\section*{Appendix: Interference of the 0--0 and 0--1 resonances for vibronically active modes}

\subsection*{1. Premises and conventions}

We derive the resonance Raman amplitude of the Stokes fundamental $v=0\to1$ of one nondegenerate vibration of a $D_{4h}$ molecule, for incident photon energies $E_L$ near a degenerate $E_u$ state. The $z$ axis is the fourfold axis. The $x$ and $y$ axes lie along the twofold axes $C_2'$, which in a square-planar complex are the metal--ligand bonds; this choice fixes the labels $b_{1g}$ and $b_{2g}$. Capital letters label electronic states and lower-case letters label vibrations. The premises are the following.

\begin{enumerate}
\item[P1.] The electronic basis consists of a ground state $|g\rangle$ of species $A_{1g}$ and two $E_u$ pairs, $|e,k\rangle$ and $|s,k\rangle$ with $k=x,y$. These functions are real, are taken at the equilibrium geometry, and the members of each pair transform as $x$ and $y$. The pair $e$ lies at $E_0$ above the ground state and the pair $s$ at $E_0+\Delta$, with $\Delta>0$. Dipole matrix elements between these fixed functions are independent of the nuclear displacement.

\item[P2.] The vibration is harmonic, with the same quantum $\hbar\omega$ and the same equilibrium position in all five electronic states. Its dimensionless coordinate is $q=b+b^\dagger$, where $b$ is the lowering operator, so that
\begin{equation}
\langle v|q|0\rangle=\delta_{v1},\qquad \langle v|q|v\rangle=0 .
\label{eq:q}
\end{equation}

\item[P3.] The vibronic interaction is $V=qH'$, where the real operator $H'$ is the derivative of the electronic Hamiltonian with respect to $q$ at $q=0$. Its elements between $e$ and $s$ are kept to first order. Its elements within a pair (Franck--Condon displacement and Jahn--Teller coupling) and those involving $g$ are set to zero.

\item[P4.] The scattering tensor is the resonant, absorption-first term of the Kramers--Heisenberg formula,
\begin{equation}
\alpha_{\rho\sigma}=\langle g;1|\,\mu_\rho\,\frac{1}{H-E_L-i\Gamma}\,\mu_\sigma\,|g;0\rangle .
\label{eq:KH}
\end{equation}
Here $H$ is the vibronic Hamiltonian in the space of $e$ and $s$, measured from the zero-point level of $g$, and the number after the semicolon is $v$. The index $\sigma$ belongs to the incident photon and $\rho$ to the scattered photon. The incident field varies as $\exp(-iE_Lt/\hbar)$, and $\Gamma>0$ is a constant half width at half maximum, common to all excited levels.

\item[P5.] The pair $s$ is remote. It lends transition moment to $e$, the levels of $e$ are written as adiabatic products, and the levels of $s$ are left out as intermediate states. Section 6 removes this premise and derives the inequalities that it stands for.
\end{enumerate}

For a unit polarisation vector $\mathbf n$ averaged over all directions, $\overline{n_\rho n_\sigma}=\delta_{\rho\sigma}/3$. Averaging the squared amplitude independently over the incident and scattered polarisations therefore gives $\frac19\sum_{\rho\sigma}|\alpha_{\rho\sigma}|^2$. By intensity we mean the sum $\sum_{\rho\sigma}|\alpha_{\rho\sigma}|^2$, so that the photon-energy prefactor of the cross section is divided out.

\subsection*{2. The coupling matrices}

The dipole components $\mu_x,\mu_y$ transform like the members of an $E_u$ pair, whereas $\mu_z$ belongs to $A_{2u}$ and does not connect $g$ with either pair. By Schur's lemma,
\begin{equation}
\langle g|\mu_\rho|e,k\rangle=\mu_e\,\delta_{\rho k},\qquad
\langle g|\mu_\rho|s,k\rangle=\mu_s\,\delta_{\rho k},
\label{eq:dip}
\end{equation}
with real constants $\mu_e$ and $\mu_s$. The tensor $\alpha$ thus reduces to its $2\times2$ block in the $xy$ plane. Since $H'$ is real and Hermitian, we can write
\begin{equation}
\langle s,j|H'|e,k\rangle=\langle e,k|H'|s,j\rangle=\kappa M_{jk},
\label{eq:coup}
\end{equation}
where $\kappa$ is a real energy and $M$ a real dimensionless matrix. Hermiticity relates the two off-diagonal blocks of $H'$ to each other and does not require $M$ to be symmetric.

The interaction $qH'$ is invariant under each operation $R$ of the group. If $q$ is multiplied by the character $\chi(R)=\pm1$, then so is $H'$, and
\begin{equation}
T(R)\,M\,T(R)^{\mathsf T}=\chi(R)\,M ,
\label{eq:inv}
\end{equation}
where $T(R)$ is the matrix of $R$ acting on $(x,y)$. It suffices to impose this for three generators: the inversion, the rotation $C_4$ about $z$, and the rotation $C_2'$ about $x$. The inversion has $T=-\mathbf 1$, so a coupling mode must be even. For the other two generators the left side of Eq.~\eqref{eq:inv} is
\begin{equation}
C_4:\ \begin{pmatrix}M_{yy}&-M_{yx}\\-M_{xy}&M_{xx}\end{pmatrix},\qquad
C_2':\ \begin{pmatrix}M_{xx}&-M_{xy}\\-M_{yx}&M_{yy}\end{pmatrix}.
\end{equation}
Hence $M$ is diagonal for $\chi(C_2')=+1$ and off-diagonal for $\chi(C_2')=-1$, and $\chi(C_4)$ fixes the relative sign of its two entries. The pairs $(\chi(C_4),\chi(C_2'))$ are $(1,1)$ for $a_{1g}$, $(-1,1)$ for $b_{1g}$, $(-1,-1)$ for $b_{2g}$ and $(1,-1)$ for $a_{2g}$. With the scale absorbed into $\kappa$,
\begin{equation}
\begin{aligned}
M_{a_{1g}}&=\begin{pmatrix}1&0\\0&1\end{pmatrix}, &
M_{b_{1g}}&=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\\
M_{b_{2g}}&=\begin{pmatrix}0&1\\1&0\end{pmatrix}, &
M_{a_{2g}}&=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.
\end{aligned}
\label{eq:M}
\end{equation}
Each of these matrices has $\sum_{jk}M_{jk}^2=2$ and obeys
\begin{equation}
M^{\mathsf T}=\eta M,\qquad
\eta=\begin{cases}+1 & \text{for } a_{1g},\ b_{1g},\ b_{2g},\\ -1 & \text{for } a_{2g}.\end{cases}
\label{eq:eta}
\end{equation}
A block of $H'$ within one pair obeys Eq.~\eqref{eq:inv} as well, but it is real and symmetric. For an $a_{2g}$ mode it would also have to be antisymmetric, so it vanishes. The absence of coupling within a pair is therefore a consequence of symmetry for $a_{2g}$, and an assumption of P3 for the other three species.

\subsection*{3. The B-term amplitude}

At fixed $q$, first-order perturbation theory with Eq.~\eqref{eq:coup} gives the adiabatic electronic functions
\begin{equation}
|e,k\rangle_q=|e,k\rangle-\frac{\kappa q}{\Delta}\sum_j M_{jk}\,|s,j\rangle .
\label{eq:HT}
\end{equation}
Because $H'$ has no elements within the pair, the degeneracy is not lifted and the potential is not changed at this order. The vibrational functions are therefore those of the ground state, and the levels lie at $E_0+v\hbar\omega$. Equations~\eqref{eq:dip} and \eqref{eq:HT} give the Herzberg--Teller transition moment
\begin{equation}
m_{\rho k}(q)=\langle g|\mu_\rho|e,k\rangle_q=\mu_e\,\delta_{\rho k}+\mu' q\,M_{\rho k},
\qquad \mu'=-\frac{\kappa\mu_s}{\Delta}.
\label{eq:m}
\end{equation}
Under P5, inserting the levels of $e$ into Eq.~\eqref{eq:KH} yields
\begin{equation}
\alpha_{\rho\sigma}=\sum_{k}\sum_{v}
\frac{\langle1|m_{\rho k}|v\rangle\langle v|m_{\sigma k}|0\rangle}{D_v},
\qquad D_v=E_0+v\hbar\omega-E_L-i\Gamma .
\label{eq:sum}
\end{equation}
The part proportional to $\mu_e^2$, the A term, contains $\langle1|v\rangle\langle v|0\rangle$ and vanishes for every $v$ by orthogonality. The part proportional to $\mu_e\mu'$ is the B term. By Eq.~\eqref{eq:q}, the absorption factor $\langle v|m_{\sigma k}|0\rangle$ vanishes for $v\ge2$, which leaves two paths.

On the path through $v=0$, resonant at the 0--0 energy $E_0$, absorption proceeds by the constant moment and the vibrational quantum is created in emission:
\begin{equation}
\sum_k\langle1|m_{\rho k}|0\rangle\langle0|m_{\sigma k}|0\rangle
=\sum_k\mu'M_{\rho k}\,\mu_e\delta_{\sigma k}=\mu_e\mu'M_{\rho\sigma}.
\label{eq:path0}
\end{equation}
On the path through $v=1$, resonant at the 0--1 energy $E_0+\hbar\omega$, the quantum is created in absorption and emission proceeds by the constant moment:
\begin{equation}
\sum_k\langle1|m_{\rho k}|1\rangle\langle1|m_{\sigma k}|0\rangle
=\sum_k\mu_e\delta_{\rho k}\,\mu'M_{\sigma k}=\mu_e\mu'M_{\sigma\rho}.
\label{eq:path1}
\end{equation}
The two numerators are transposes of each other, because the vibronic moment acts on the scattered photon in one path and on the incident photon in the other. With Eq.~\eqref{eq:eta} their sum becomes
\begin{equation}
\begin{aligned}
\alpha_{\rho\sigma}&=\mu_e\mu'\,M_{\rho\sigma}\,A_\eta ,\\
A_\pm&=\frac{1}{E_0-E_L-i\Gamma}\pm\frac{1}{E_0+\hbar\omega-E_L-i\Gamma}.
\end{aligned}
\label{eq:main}
\end{equation}
The plus sign holds for $b_{1g}$ and $b_{2g}$ modes, and for an $a_{1g}$ mode that is undisplaced as P2 requires; their tensors are symmetric. The minus sign holds for $a_{2g}$ modes, whose tensor is antisymmetric. The intensity is $2\mu_e^2\mu'^2I_\pm$, where $I_\pm=|A_\pm|^2$ is the excitation profile.

\subsection*{4. Excitation profiles and the interference term}

We measure the detuning $\delta$ from the midpoint of the two resonances and define
\begin{equation}
a=\tfrac12\hbar\omega,\qquad \delta=E_L-E_0-a,\qquad w=\delta+i\Gamma .
\end{equation}
The 0--0 resonance lies at $\delta=-a$ and the 0--1 resonance at $\delta=+a$. Then $D_0=-(w+a)$ and $D_1=-(w-a)$, and over the common denominator $D_0D_1=w^2-a^2$,
\begin{equation}
A_+=-\frac{2w}{w^2-a^2},\qquad A_-=\frac{2a}{w^2-a^2}.
\label{eq:Aw}
\end{equation}
The squared modulus of the denominator is
\begin{equation}
\begin{aligned}
N&=\left[(\delta+a)^2+\Gamma^2\right]\left[(\delta-a)^2+\Gamma^2\right]\\
&=(\delta^2+\Gamma^2-a^2)^2+4a^2\Gamma^2 ,
\end{aligned}
\label{eq:N}
\end{equation}
so that
\begin{equation}
I_+=\frac{4(\delta^2+\Gamma^2)}{N},\qquad
I_-=\frac{4a^2}{N},\qquad
\frac{I_-}{I_+}=\frac{a^2}{\delta^2+\Gamma^2}.
\label{eq:I}
\end{equation}
Both profiles are even in $\delta$. To isolate the interference, we write $I_\pm=S\pm X$, where $S$ is the sum of the two separate Lorentzians and $X$ is the cross term. Since $\operatorname{Re}(D_0D_1^*)=\delta^2-a^2+\Gamma^2$,
\begin{equation}
\begin{aligned}
S&=\frac1{|D_0|^2}+\frac1{|D_1|^2}=\frac{2(\delta^2+\Gamma^2+a^2)}{N},\\
X&=2\operatorname{Re}\frac{1}{D_0D_1^*}=\frac{2(\delta^2+\Gamma^2-a^2)}{N}.
\end{aligned}
\label{eq:SX}
\end{equation}
The cross term is negative when
\begin{equation}
\delta^2<a^2-\Gamma^2 .
\label{eq:window}
\end{equation}
In this interval the two paths add constructively for the antisymmetric mode and destructively for the symmetric modes; outside it the roles are reversed. The interval lies between the resonances, where the real parts of $D_0$ and $D_1$ have opposite signs, and the minus sign in $A_-$ brings the dispersive parts of the two amplitudes back into phase. It exists provided that $\Gamma<a$, that is, when the full width $2\Gamma$ is less than $\hbar\omega$. At the midpoint,
\begin{equation}
I_+(0)=\frac{4\Gamma^2}{(a^2+\Gamma^2)^2},\qquad
I_-(0)=\frac{4a^2}{(a^2+\Gamma^2)^2}.
\label{eq:mid}
\end{equation}
As $\Gamma/a\to0$, the ratio $I_+(0)/S(0)$ tends to zero and $I_-(0)/S(0)$ tends to two.

The interference also moves the maxima. Put $u=\delta^2+\Gamma^2$, which is at least $\Gamma^2$. The profile $I_-$ is largest where $N=(u-a^2)^2+4a^2\Gamma^2$ is smallest. For $\Gamma\ge a$ this gives a single maximum at $\delta=0$. For $\Gamma<a$ it gives $u=a^2$, and thus two maxima of height $1/\Gamma^2$ at the ends of the interval \eqref{eq:window}. For the symmetric profile,
\begin{equation}
\frac{dI_+}{du}=\frac{4\,(a^4+4a^2\Gamma^2-u^2)}{N^2},
\end{equation}
which changes from positive to negative at $u=a\sqrt{a^2+4\Gamma^2}$. For $\Gamma<a$ the maxima of $I_-$ and $I_+$ therefore lie at $|\delta|=\delta_-$ and $|\delta|=\delta_+$ respectively, with
\begin{equation}
\delta_-^2=a^2-\Gamma^2,\qquad
\delta_+^2=a\sqrt{a^2+4\Gamma^2}-\Gamma^2 .
\label{eq:peaks}
\end{equation}
Because $a^2(a^2+4\Gamma^2)-(a^2+\Gamma^2)^2=\Gamma^2(2a^2-\Gamma^2)$ is positive, $\delta_-<a<\delta_+$. The antisymmetric maxima are drawn together and the symmetric maxima are pushed apart.

\subsection*{5. Behaviour off resonance}

For $|\delta|\gg a,\Gamma$ we write $N=\delta^4-2(a^2-\Gamma^2)\delta^2+(a^2+\Gamma^2)^2$ and expand Eq.~\eqref{eq:I} in powers of $1/\delta^2$:
\begin{equation}
\begin{aligned}
I_+&=\frac{4}{\delta^2}\left[1+\frac{2a^2-\Gamma^2}{\delta^2}+O(\delta^{-4})\right],\\
I_-&=\frac{(\hbar\omega)^2}{\delta^4}\left[1+\frac{2(a^2-\Gamma^2)}{\delta^2}+O(\delta^{-4})\right].
\end{aligned}
\label{eq:wings}
\end{equation}
The symmetric intensity falls as $1/\delta^2$ and the antisymmetric intensity as $1/\delta^4$. The difference follows from closure. To leading order in $1/w$, each $1/D_v$ in Eq.~\eqref{eq:sum} equals $-1/w$, and the sum over $v$ reduces to
\begin{equation}
\sum_k\langle1|m_{\rho k}\,m_{\sigma k}|0\rangle=\mu_e\mu'\,(M_{\rho\sigma}+M_{\sigma\rho}).
\label{eq:closure}
\end{equation}
This is symmetric in $\rho$ and $\sigma$ and vanishes for $a_{2g}$. The antisymmetric amplitude arises from the difference $D_1-D_0=\hbar\omega$ between the denominators, and so carries one more factor of $\hbar\omega/\delta$.

\subsection*{6. Range of validity}

We now drop P5 and evaluate Eq.~\eqref{eq:KH} under P1--P4. Write $H=H_0+V$ and $G_0=(H_0-E_L-i\Gamma)^{-1}$. In the fixed basis $G_0$ is diagonal, with elements $1/D_v$ for the levels of $e$ and $1/(D_v+\Delta)$ for those of $s$. To first order in $\kappa$ the resolvent is $G_0-G_0VG_0$. The first term conserves $v$ and does not contribute to the fundamental.

In the second term, $V$ raises $v$ from 0 to 1 and changes the pair. It either takes $|e,\sigma;0\rangle$ to $|s,\rho;1\rangle$, with element $\kappa M_{\rho\sigma}$, or takes $|s,\sigma;0\rangle$ to $|e,\rho;1\rangle$, with element $\kappa M_{\sigma\rho}$. Hence
\begin{equation}
\alpha_{\rho\sigma}=-\kappa\mu_e\mu_s\left[\frac{M_{\rho\sigma}}{D_0\,(D_1+\Delta)}+\frac{M_{\sigma\rho}}{D_1\,(D_0+\Delta)}\right].
\label{eq:full}
\end{equation}
This has the form of Eq.~\eqref{eq:main}, with $A_\pm$ replaced by
\begin{equation}
\tilde A_\pm=\frac{\Delta}{D_0\,(D_1+\Delta)}\pm\frac{\Delta}{D_1\,(D_0+\Delta)} .
\label{eq:At}
\end{equation}
The sign rule is thus independent of P5. The pole at $D_0=0$ acquires the weight $\Delta/(\Delta+\hbar\omega)$ and the pole at $D_1=0$ the weight $\Delta/(\Delta-\hbar\omega)$, so for $\Delta>\hbar\omega$ the 0--1 resonance has the larger weight.

Over a common denominator, the numerator of $\tilde A_-$ is $\Delta^2(D_1-D_0)$ and that of $\tilde A_+$ is $\Delta^2(D_0+D_1)+2\Delta D_0D_1$. Therefore
\begin{equation}
\tilde A_-=P\,A_-,\qquad
\tilde A_+=P\left(A_++\frac{2}{\Delta}\right),\qquad
P=\frac{\Delta^2}{(\Delta-w)^2-a^2}.
\label{eq:P}
\end{equation}
The factor $P$ tends to one when $|w|\ll\Delta$ and $a\ll\Delta$. By Eq.~\eqref{eq:Aw}, the ratio of $2/\Delta$ to $|A_+|$ is $|w^2-a^2|/(\Delta|w|)$, which equals $(a^2+\Gamma^2)/(\Gamma\Delta)$ at the midpoint and approaches $|\delta|/\Delta$ in the wings. Equation~\eqref{eq:main} thus follows from P1--P4 when $a,|w|\ll\Delta$, with the further condition $|w^2-a^2|\ll\Delta|w|$ for symmetric modes. The power laws of Eq.~\eqref{eq:wings} hold in the range
\begin{equation}
a,\ \Gamma\ \ll\ |\delta|\ \ll\ \Delta .
\label{eq:range}
\end{equation}

\subsection*{7. Numerical illustration: a square-planar model of PtCl$_4^{2-}$}

We model PtCl$_4^{2-}$ as a central atom with four ligands on the $\pm x$ and $\pm y$ axes. The four species in Eq.~\eqref{eq:M} are even under inversion and under reflection in the molecular plane. In such a displacement the central atom is at rest and opposite ligands move oppositely within the plane, which leaves two radial and two tangential amplitudes. The radial amplitudes give the $a_{1g}$ stretch when in phase and the $b_{1g}$ stretch when out of phase. The tangential amplitudes give the $b_{2g}$ bend when the two ligand pairs turn in opposite senses. When they turn in the same sense the pattern is $a_{2g}$, but it is the rigid rotation about $z$.

The five-atom ion therefore has no $a_{2g}$ vibration, and its three coupling modes all take the plus sign. A $D_{4h}$ skeleton with two atoms on each arm has two $a_{2g}$ patterns: one is the rotation, and the other is a vibration in which the inner and outer atoms turn against each other. We compare the $b_{1g}$ stretch of the PtCl$_4^{2-}$ model with the $a_{2g}$ vibration of such an extended model, and give both the same parameters so that the sign is the sole difference.

With energies quoted as wavenumbers, we assume $\hbar\omega=300$~cm$^{-1}$, $\Gamma=50$~cm$^{-1}$ and $\Delta=15000$~cm$^{-1}$. The two $E_u$ states are assumed as well, and all results below belong to the model. The table lists $S$ from Eq.~\eqref{eq:SX}, $I_\pm$ from Eq.~\eqref{eq:I}, and $\tilde I_\pm=|\tilde A_\pm|^2$ from Eq.~\eqref{eq:P}. Entries are in percent of $1/\Gamma^2$, the peak height of one isolated resonance; in this form they do not depend on $E_0$, $\kappa$, $\mu_e$ or $\mu_s$.

\begin{center}
\begin{tabular}{lccccc}
\hline
$\delta$ (cm$^{-1}$) & $S$ & $I_+$ ($b_{1g}$) & $I_-$ ($a_{2g}$) & $\tilde I_+$ & $\tilde I_-$\\
\hline
$+150$ (0--1) & 103 & 108 & 97.3 & 112 & 101\\
$0$ & 20 & 4 & 36 & 4.01 & 36.0\\
$-150$ (0--0) & 103 & 108 & 97.3 & 104 & 93.5\\
$-600$ & 1.66 & 3.13 & 0.194 & 2.88 & 0.166\\
$-1200$ & 0.363 & 0.715 & 0.0112 & 0.612 & 0.00820\\
\hline
\end{tabular}
\end{center}

Here $\Gamma<a$, so the interval \eqref{eq:window} exists. It extends to $\delta_-=141$~cm$^{-1}$ on either side of the midpoint, where the $a_{2g}$ profile peaks, while the $b_{1g}$ profile peaks at $\delta_+=157$~cm$^{-1}$. At the midpoint, interference lowers the $b_{1g}$ profile to 0.20 times $S$ and raises the $a_{2g}$ profile to 1.8 times $S$. The ratio of the two is $a^2/\Gamma^2=9.0$. The parameter $(a^2+\Gamma^2)/(\Gamma\Delta)$ of Section 6 is 0.033. With the pair $s$ included, both profiles are higher at the 0--1 resonance than at the 0--0 resonance.

A deep minimum between the two resonances sets $I_+$ apart from $I_-$ in the figure, which shows both profiles and the sum $S$ of the separate Lorentzians against the detuning, under P5 and for $\hbar\omega=300$~cm$^{-1}$ and $\Gamma=50$~cm$^{-1}$. The three curves cross at $\delta=\pm141$~cm$^{-1}$, where the cross term vanishes. Between the crossings the $a_{2g}$ profile lies above $S$ and the $b_{1g}$ profile below it; outside them the order is reversed, and the $a_{2g}$ profile falls off faster.

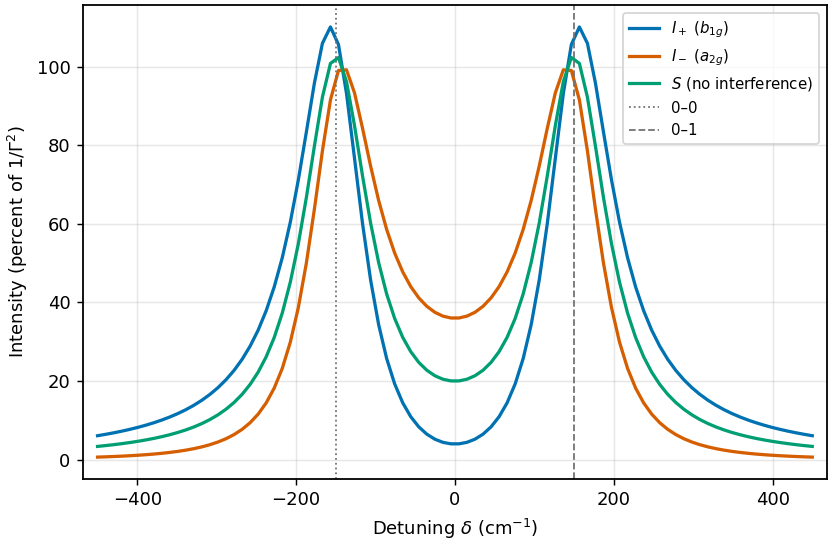

Doubling the detuning from $-600$ to $-1200$~cm$^{-1}$ divides $I_+$ by 4.38 and $I_-$ by 17.4, compared with the limiting factors 4 and 16 of Eq.~\eqref{eq:wings}. At the larger detuning $|\delta|/\Delta=0.080$, and with the pair $s$ included the two factors become 4.71 and 20.2. The antisymmetric profile $I_-$, which is 9.0 times the symmetric profile $I_+$ at the midpoint, has fallen to 0.016 times $I_+$ at $\delta=-1200$~cm$^{-1}$.